\textbf{Student.} We want the copper plating recipe that minimises the void fraction in a trench. Expected improvement takes a mean and a standard deviation. Why should anything else about the prediction matter?

\textbf{Lecturer.} Follow the derivation. Let $Y$ be the latent, noise-free void fraction at a new recipe, with predictive mean $m>0$ and standard deviation $s>0$. Let the incumbent value $f>0$ be known. Write $x_+=\max(x,0)$, $X=(Y-m)/s$ and $z=(f-m)/s$. The expected improvement is
\begin{equation}
\mathrm{EI}=\mathrm{E}[(f-Y)_+]=s\,\mathrm{E}[(z-X)_+].
\label{eq:def}
\end{equation}
So far $X$ has zero mean, unit variance and any shape. Normality enters when we give it the standard normal density $\phi$, with distribution function $\Phi$. Since $\phi'(u)=-u\phi(u)$,
\begin{equation}
\mathrm{EI}_0=s\int_{-\infty}^{z}(z-u)\phi(u)\,du=(f-m)\Phi(z)+s\phi(z).
\label{eq:normal}
\end{equation}
Its derivatives are $\partial\mathrm{EI}_0/\partial m=-\Phi(z)$ and $\partial\mathrm{EI}_0/\partial s=\phi(z)$, so it falls with $m$ and rises with $s$.

\textbf{Student.} A normal law allows negative void fractions. Can't I clip $Y$ at zero and be done?

\textbf{Lecturer.} Because $(f-Y_+)_+=(f-Y)_+-(-Y)_+$, clipping subtracts Eq.~\eqref{eq:normal} evaluated at $f=0$:
\begin{equation}
\delta=s\,\phi(m/s)-m\,\Phi(-m/s).
\label{eq:clip}
\end{equation}
But clipping leaves the density between $0$ and $f$ unchanged. To test the shape there, assume instead a lognormal law, which is positive by construction. With $U$ standard normal,
\begin{equation}
Y=m\,e^{\sigma U-\sigma^2/2},\qquad \sigma^2=\ln(1+c^2),\qquad c=\frac{s}{m}.
\end{equation}

\textbf{Student.} Haven't you changed the mean and the spread along with the shape?

\textbf{Lecturer.} No. The moments are $\mathrm{E}[Y^k]=m^k(1+c^2)^{k(k-1)/2}$, so the mean is still $m$ and the variance is $m^2c^2=s^2$. The skewness, however, is now $\gamma=\mathrm{E}[X^3]=3c+c^3$. For small $c$ we have $\sigma=c+O(c^3)$, and expanding the exponential gives
\begin{equation}
X=\frac{e^{\sigma U-\sigma^2/2}-1}{c}=U+\frac{c}{2}(U^2-1)+O(c^2).
\label{eq:expand}
\end{equation}
The normal law is the limit $c\to0$ at fixed $z$.

\textbf{Student.} You can't just insert that series into Eq.~\eqref{eq:def}. The improvement has a kink.

\textbf{Lecturer.} Then make the kink a limit of integration. Since $X$ increases with $U$, improvement occurs for $U<d$, and
\begin{equation}
\frac{\mathrm{EI}}{s}=\int_{-\infty}^{d}[z-X(u)]\,\phi(u)\,du,\qquad
d=\frac{\ln(f/m)+\sigma^2/2}{\sigma}.
\label{eq:int}
\end{equation}
Here $f/m=1+cz$, so $d\to z$ as $c\to0$. Differentiate with respect to $c$ at fixed $z$ by Leibniz's rule. The moving limit contributes nothing, because the integrand vanishes there. With Eq.~\eqref{eq:expand} and $(u^2-1)\phi=\phi''$, the derivative at $c=0$ is
\begin{equation}
-\frac12\int_{-\infty}^{z}(u^2-1)\phi(u)\,du=-\frac12\phi'(z)=\frac12 z\phi(z).
\end{equation}
Therefore
\begin{equation}
\mathrm{EI}=\mathrm{EI}_0+\Delta+s\,O(c^2),\qquad \Delta=\frac{c}{2}\,s\,z\,\phi(z).
\label{eq:corr}
\end{equation}
To this order, $\Delta$ equals $\gamma s z\phi(z)/6$.

\textbf{Student.} So a skewed prediction can lose value, although its variance is the same?

\textbf{Lecturer.} Yes, because $\Delta$ has the sign of $z$. A recipe whose mean is worse than the incumbent has $z<0$. To first order in $c$, it therefore loses, and a recipe with $z>0$ gains.

\textbf{Student.} Before trusting one term, I want to know what the rest adds up to.

\textbf{Lecturer.} Completing the square gives $e^{\sigma u-\sigma^2/2}\phi(u)=\phi(u-\sigma)$, which turns Eq.~\eqref{eq:int} into a closed form for the lognormal law:
\begin{equation}
\mathrm{EI}_{\mathrm{L}}=f\,\Phi(d)-m\,\Phi(d-\sigma).
\label{eq:logn}
\end{equation}
Take an incumbent void fraction of 2.0\,\% and two model recipes with assumed predictions. Recipe A has $m=1.98$\,\% and $s=0.06$\,\%. Recipe B has $m=2.5$\,\% and $s=0.5$\,\%. The last four columns are in percentage points of void fraction.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Recipe & $z$ & $c$ & $\mathrm{EI}_0$ & $\Delta$ & $\mathrm{EI}_0+\Delta$ & $\mathrm{EI}_{\mathrm{L}}$ \\
\hline
A & $0.33$ & $0.030$ & $0.03525$ & $0.00011$ & $0.03537$ & $0.03536$ \\
B & $-1.00$ & $0.200$ & $0.04166$ & $-0.01210$ & $0.02956$ & $0.02872$ \\
\hline
\end{tabular}
\end{center}

The first correction raises the score of A by 0.32\,\% of its normal value and lowers that of B by 29\,\%. For B it accounts for 94\,\% of the difference between Eqs.~\eqref{eq:logn} and \eqref{eq:normal}.

\textbf{Student.} But I use the scores just to choose the next run. Does the choice change?

\textbf{Lecturer.} It does. The normal formula selects B, whereas Eqs.~\eqref{eq:corr} and \eqref{eq:logn} both select A. Your clipping, Eq.~\eqref{eq:clip}, lowers the score of B by 0.64 parts per million and still selects B.

The expected improvement is plotted against $s$ at B's mean, $m=2.5$\,\%, and $f=2.0$\,\%, with a horizontal line at the lognormal score of A, which is almost the same as its normal score. All three curves rise with $s$, but the lognormal one, closely followed by $\mathrm{EI}_0+\Delta$, lies below the normal one and needs a larger spread to overtake A. Recipe B, at $s=0.5$\,\%, falls between the crossings, where the two laws choose different recipes.

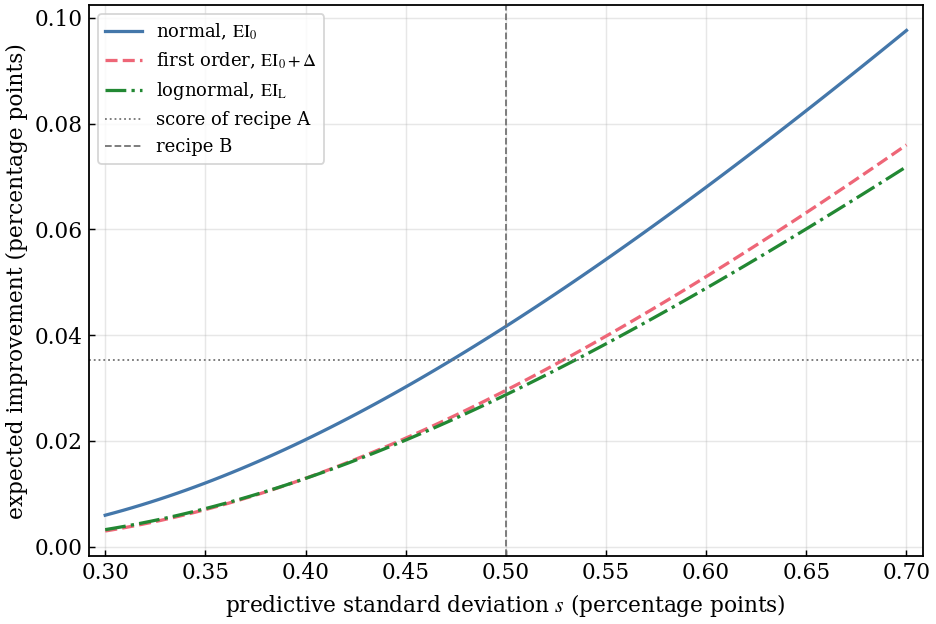

\textbf{Student.} Then positivity alone doesn't force the reversal. It comes from the lognormal shape you assumed.

\textbf{Lecturer.} Correct, and the numbers belong to that model. Equation~\eqref{eq:corr} rests on a known incumbent, a lognormal prediction and small $c$ at fixed $z$. The comparison answers your first question: two predictive laws with the same means and standard deviations can send you to different plating recipes.